# Reading permittivity from a field map

Each disc below is an idealised two-dimensional crystal whose axes turn with position. Its relative permittivity is $k_a$ along the local $a$ axis and $k_b$ across it. The map is an exact solution for a uniform field applied along $x$.

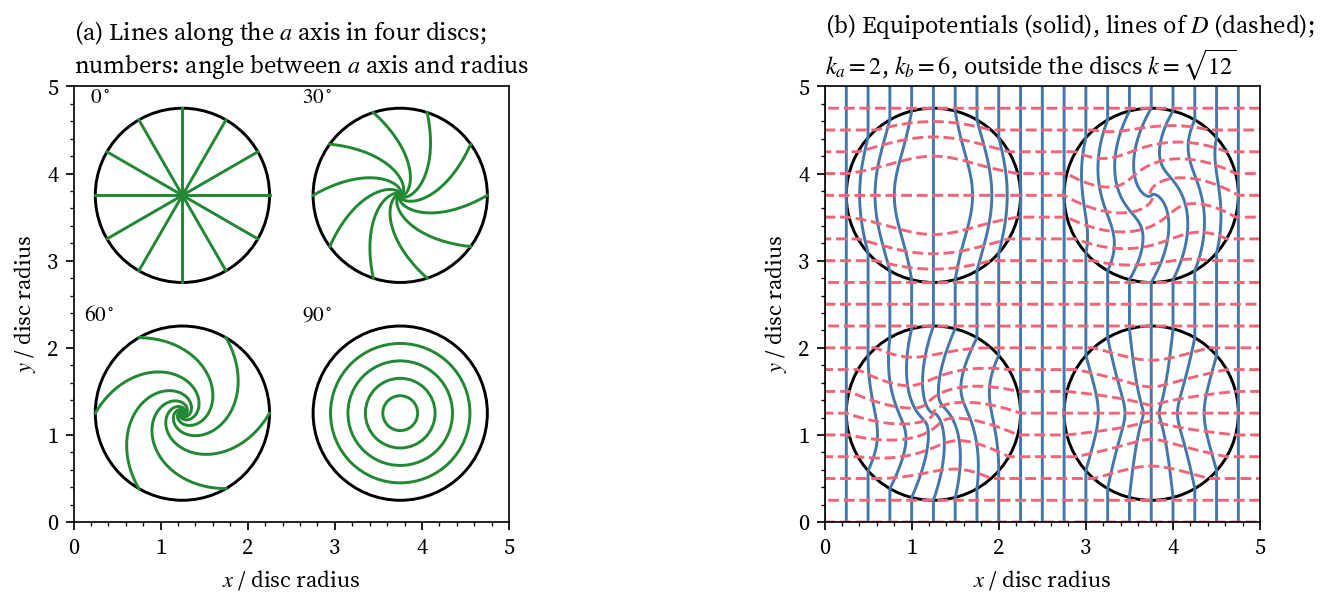

## Read one cell

Solid lines are equal voltage steps, and dashed lines bound equal fluxes of the displacement $D$. Outside the discs they form squares, which stand for $k=\sqrt{12}\approx3.46$. Where the lines cross at right angles, a cell's width along $x$ divided by its height rescales that value.

Take the lower right disc in (b), just above its horizontal midline. The cell between $x\approx4.05$ and $4.35$ is about 0.18 high, so

$$k\approx3.46\times\frac{0.30}{0.18}\approx5.8,$$

close to $k_b$: the field there crosses the rings of (a). Now measure a cell beside the midline of the upper left disc. Its proportions tell you which axis the field follows.

## Turn the settings

The angle in (a) redistributes the field inside: compare the solid lines near the centres of the same two discs. Then follow any line out through a rim. Its course outside shows whether the surroundings match the disc. They do at all four angles, because the match depends only on the product $k_ak_b$. Another outside permittivity would bend those lines.